Dear colleague,

A neutral boron acceptor in silicon, A$^0$, can bind a second hole and become A$^+$. The question is how the photodetachment cross-section of A$^+$, measured at a fixed photon energy, responds when one thing is changed: the binding energy, the hole mass, the dielectric constant, or the charge state of the centre. I first set up the spectrum, then predict each response by reasoning, and then calculate it.

\section*{The model and its spectrum}

The holes occupy one isotropic parabolic band of mass $m$. The host enters through a dielectric constant $\varepsilon$, equal at zero frequency and at the photon frequency, so that the refractive index of the lossless, nonmagnetic medium is $n_r=\sqrt{\varepsilon}$. The local field equals the mean field. The acceptor core is fixed, and in A$^+$ the inner hole stays as it is while the outer hole absorbs the photon. The units of length and energy are
\begin{equation}
a^*=\frac{\varepsilon m_e}{m}\,a_0,\qquad
\mathrm{Ry}^*=\frac{\hbar^2}{2m a^{*2}}=\frac{m}{m_e\varepsilon^2}\,\mathrm{Ry}.
\end{equation}
The outer hole is bound by $E_b=\eta\,\mathrm{Ry}^*$. In the purely Coulombic two-hole problem $\eta$ is a pure number, because lengths in $a^*$ and energies in $\mathrm{Ry}^*$ remove both $m$ and $\varepsilon$ from the Hamiltonian.

I take an assumed mass $m=$ 0.4 $m_e$, an assumed ratio $\eta=$ 0.0555, and the compiled value $\varepsilon=$ 11.7 (Ioffe Institute, 300 K). The model then has $a^*=$ 1.55 nm, $\mathrm{Ry}^*=$ 39.8 meV and $E_b=$ 2.21 meV.

Outside a binding potential of zero range, the normalised orbital of the outer hole is
\begin{equation}
\psi(r)=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r},\qquad
E_b=\frac{\hbar^2\kappa^2}{2m},\qquad \kappa a^*=\sqrt{\eta}.
\end{equation}
Here $\kappa a^*=$ 0.236. The detached hole leaves a neutral centre, so it feels no Coulomb tail. A dipole transition from this $s$ state reaches $p$ waves, on which a zero-range potential does not act. The final state can therefore be taken as a plane wave of wave vector $\mathbf k$. Differentiating the Fourier transform of $\psi$ with respect to $\mathbf k$ gives, for linear polarisation $\mathbf e$ at angle $\theta$ to $\mathbf k$,
\begin{equation}
|\langle \mathbf k|\mathbf e\cdot\mathbf r|\psi\rangle|^2
=\frac{\kappa}{2\pi}\,\frac{64\pi^2k^2\cos^2\theta}{(k^2+\kappa^2)^4}.
\end{equation}
The golden rule, divided by the photon flux in the medium, reads
\begin{equation}
\sigma=\frac{4\pi^2\alpha_{\rm fs}\,h\nu}{n_r}
\int\!\frac{d^3k}{(2\pi)^3}\,|\langle \mathbf k|\mathbf e\cdot\mathbf r|\psi\rangle|^2\,
\delta\!\left(\frac{\hbar^2k^2}{2m}+E_b-h\nu\right),
\end{equation}
where $\alpha_{\rm fs}$ is the vacuum fine-structure constant. The angular average of $\cos^2\theta$ is $1/3$, and the delta function fixes $h\nu=\hbar^2(k^2+\kappa^2)/2m$. Hence
\begin{equation}
\sigma_+(h\nu)=\frac{32\pi\alpha_{\rm fs}}{3n_r}\,\frac{\kappa k^3}{(k^2+\kappa^2)^3}
=\frac{16\pi\alpha_{\rm fs}\hbar^2}{3n_r m}\,
\frac{E_b^{1/2}(h\nu-E_b)^{3/2}}{(h\nu)^3}.
\label{spec}
\end{equation}
The cross-section starts from zero at $h\nu=E_b$. Setting its logarithmic derivative to zero gives $\tfrac32/(h\nu-E_b)=3/h\nu$, so the maximum lies at $h\nu=2E_b$, with height
\begin{equation}
\sigma_{\max}=\frac{4\pi\alpha_{\rm fs}}{3n_r\kappa^2}
=\frac{2\pi\alpha_{\rm fs}\hbar^2}{3n_r m E_b}.
\label{max}
\end{equation}
For the model this is 0.386 nm$^2$ at 4.41 meV.

The area under the spectrum will guide the reasoning. With $h\nu=E_b/s^2$ the energy integral reduces to $\int_0^1 2(1-s^2)^{3/2}ds=3\pi/8$, and
\begin{equation}
\int_{E_b}^{\infty}\sigma_+\,d(h\nu)=\frac{2\pi^2\alpha_{\rm fs}\hbar^2}{n_r m}.
\label{area}
\end{equation}
The binding energy has dropped out.

\section*{Predictions by reasoning}

Let $x=h\nu/E_b$ denote the photon energy in units of the original binding energy. The photon energy is held fixed in each change.

\textbf{1. Deeper binding.} Suppose an added short-range attraction raises $E_b$ while $m$ and $\varepsilon$ stay as they were. By (\ref{area}) the area is unchanged, but the threshold moves up. The cross-section must fall near the old threshold and rise somewhere above it. Two factors in (\ref{spec}) compete. The orbital contracts and gains large-momentum components, which contributes $E_b^{1/2}$. The detached hole has less kinetic energy, which costs a power $3/2$ of $h\nu-E_b$. They balance when the kinetic energy is three times the binding energy, at $h\nu=4E_b$. I expect a loss below this energy and a gain above it.

\textbf{2. Heavier hole.} With $\varepsilon$ and $\eta$ fixed, $E_b$ grows in proportion to $m$, which repeats change 1. In addition, at fixed energies all squared lengths shrink as $1/m$, and so does the cross-section. This extra loss has logarithmic slope $-1$, while the gain in change 1 has a slope below $1/2$. The cross-section must therefore fall at every photon energy above threshold.

\textbf{3. Larger dielectric constant.} With $m$ and $\eta$ fixed, $E_b$ falls as $\varepsilon^{-2}$. This is change 1 reversed and doubled: a gain at low photon energy, a loss at high. The index $n_r=\sqrt\varepsilon$ adds a loss of slope $-1/2$ everywhere. The reversal must then lie below $4E_b$.

\textbf{4. One hole removed.} Turn A$^+$ into A$^0$. For $E_b<h\nu<\mathrm{Ry}^*$ the photoionisation cross-section drops to zero, because the remaining hole needs $\mathrm{Ry}^*$ to reach the band. Just above $\mathrm{Ry}^*$ the sign should reverse. The hole now leaves a charged core whose attraction offsets the centrifugal barrier, so its spectrum can start at a finite value of order $\alpha_{\rm fs}a^{*2}/n_r$. The spectrum of A$^+$ is there far out in its tail: with $k\approx1/a^*$ and $\kappa\ll k$, equation (\ref{spec}) is of order $\alpha_{\rm fs}\kappa a^{*3}/n_r=\alpha_{\rm fs}\sqrt\eta\,a^{*2}/n_r$. Leaving numerical prefactors aside, I expect a gain by a factor $1/\sqrt\eta=$ 4.24.

\section*{Calculation of changes 1 to 3}

Logarithmic differentiation of (\ref{spec}) at fixed $h\nu$ gives
\begin{align}
\frac{\partial\ln\sigma_+}{\partial\ln E_b}&=\frac12-\frac{3}{2(x-1)},\\
\frac{\partial\ln\sigma_+}{\partial\ln m}&=-\frac12-\frac{3}{2(x-1)},\\
\frac{\partial\ln\sigma_+}{\partial\ln\varepsilon}&=-\frac32+\frac{3}{x-1}.
\end{align}
The first slope vanishes at $x=4$. The second is negative for all $x>1$. The third vanishes at $x=3$, below 4 as argued.

The plot below shows the three slopes against $x$ at fixed $h\nu$, with $m$ and $\varepsilon$ held fixed for the binding energy, $\varepsilon$ and $\eta$ for the mass, and $m$ and $\eta$ for the dielectric constant. The curves for $E_b$ and $\varepsilon$ cross zero in opposite directions, while the curve for $m$ stays below it. Between $x=3$ and $x=4$ all three slopes are negative, so there an increase of any of the three parameters lowers the cross-section.

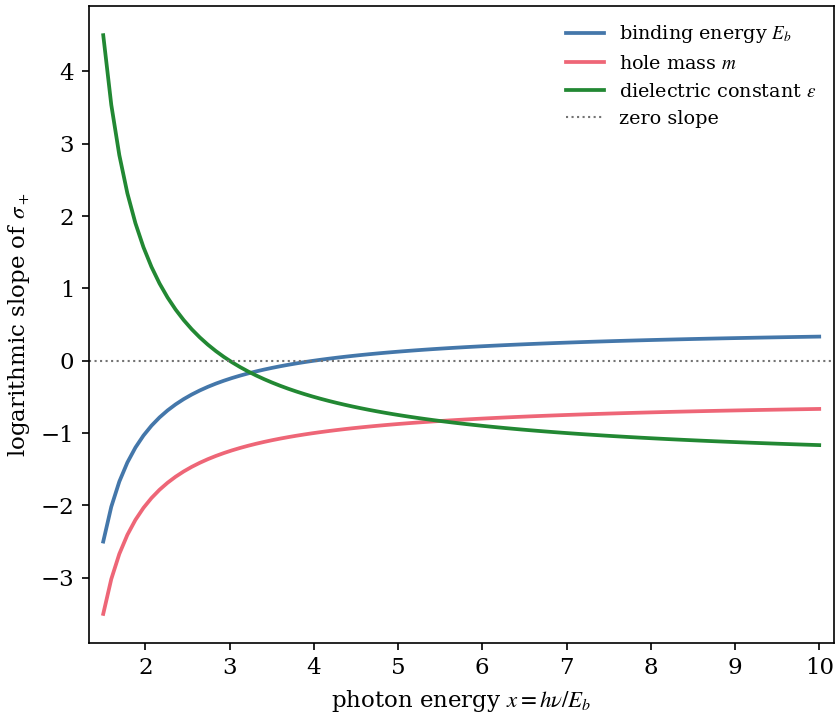

For a finite change, let $E_b$, $m$ and $n_r$ be multiplied by $\beta$, $\mu$ and $\rho$. As long as $\beta<x$, equation (\ref{spec}) gives
\begin{equation}
\frac{\sigma_+'}{\sigma_+}=\frac{\beta^{1/2}}{\mu\rho}
\left(\frac{x-\beta}{x-1}\right)^{3/2}.
\end{equation}
Let $q$ be the fractional increase of the parameter named. Then $(\beta,\mu,\rho)$ is $(1+q,1,1)$ for the binding energy, $(1+q,1+q,1)$ for the mass, and $((1+q)^{-2},1,(1+q)^{1/2})$ for the dielectric constant. The table takes $q=$ 2 per cent and two photon energies, $2E_b$ and $8E_b$, which are 4.41 meV and 17.7 meV in the model. Each entry gives the change of $\sigma_+$ in per cent, first from the slope and then from the finite formula.

\begin{center}
\begin{tabular}{lcccc}
\hline
Raised & slope, $2E_b$ & finite, $2E_b$ & slope, $8E_b$ & finite, $8E_b$\\
\hline
$E_b$ & −2 & −2.02 & 0.571 & 0.563\\
$m$ & −4 & −3.94 & −1.43 & −1.41\\
$\varepsilon$ & 3 & 2.78 & −2.14 & −2.12\\
\hline
\end{tabular}
\end{center}

All six signs agree with the reasoning. The column for $2E_b$ has a second check. The original spectrum is flat at its maximum, so a small shift of the peak does not alter the height to first order. The slopes at $x=2$ must therefore equal those of the peak height (\ref{max}), which varies as $1/(n_r m E_b)$. That gives $-1$ for the binding energy, $-2$ for the mass and $+3/2$ for the dielectric constant, as the three slope formulas do.

A measurement at two photon energies thus separates the causes within this model. Deeper binding gives a loss at $2E_b$ and a gain at $8E_b$. A heavier hole gives two losses. Stronger screening gives a gain followed by a loss.

\section*{Calculation of change 4}

For A$^0$, measure lengths in $a^*$ and energies in $2\,\mathrm{Ry}^*$. The initial radial function is $u_{1s}=2re^{-r}$. At threshold the final $p$ wave obeys
\begin{equation}
u''+\left(\frac2r-\frac2{r^2}\right)u=0,\qquad
u=\sqrt{2r}\,J_3(\sqrt{8r}).
\end{equation}
The prefactor gives the large-$r$ amplitude $\sqrt{2/\pi k(r)}$ with local wave number $k(r)=\sqrt{2/r}$, which is the normalisation per unit energy. The radial integral follows from
\begin{equation}
\int_0^\infty r^{3/2}e^{-pr}J_3(2\sqrt{br})\,dr=b^{3/2}p^{-4}e^{-b/p}.
\end{equation}
Taking $-d/dp$ at $p=1$ and $b=2$ supplies the extra power of $r$, and
\begin{equation}
\int_0^\infty u_{1s}\,r\,u\,dr=16e^{-2}.
\end{equation}
The angular factor is $1/3$ and the photon energy is $1/2$ in these units. The golden rule then gives
\begin{equation}
\sigma_0(\mathrm{Ry}^*)=\frac{4\pi^2\alpha_{\rm fs}}{n_r}\cdot\frac12\cdot\frac13\,
(16e^{-2})^2a^{*2}
=\frac{2^9\pi^2e^{-4}}{3n_r}\,\alpha_{\rm fs}a^{*2},
\end{equation}
understood as the limit from above. It is finite, and equals 0.158 nm$^2$ in the model. Equation (\ref{spec}) at the same photon energy gives 0.0370 nm$^2$ for A$^+$. The ratio is
\begin{equation}
\frac{\sigma_0(\mathrm{Ry}^*)}{\sigma_+(\mathrm{Ry}^*)}
=\frac{16\pi e^{-4}}{\sqrt\eta\,(1-\eta)^{3/2}},
\end{equation}
or 4.26, to be compared with the estimate 4.24. Removing the outer hole thus extinguishes photoionisation below $\mathrm{Ry}^*$ and strengthens it just above.

Comparing each spectrum at its own characteristic point gives
\begin{equation}
\frac{\sigma_0(\mathrm{Ry}^*)}{\sigma_{\max}}=128\pi e^{-4}\eta,
\end{equation}
which is 0.409 here. The threshold step of A$^0$ is lower than the peak of A$^+$. Mass and dielectric constant cancel from this ratio, so changes 2 and 3 leave it as it is, while change 1, if it leaves the A$^0$ threshold value unaltered, raises it in proportion to $E_b$.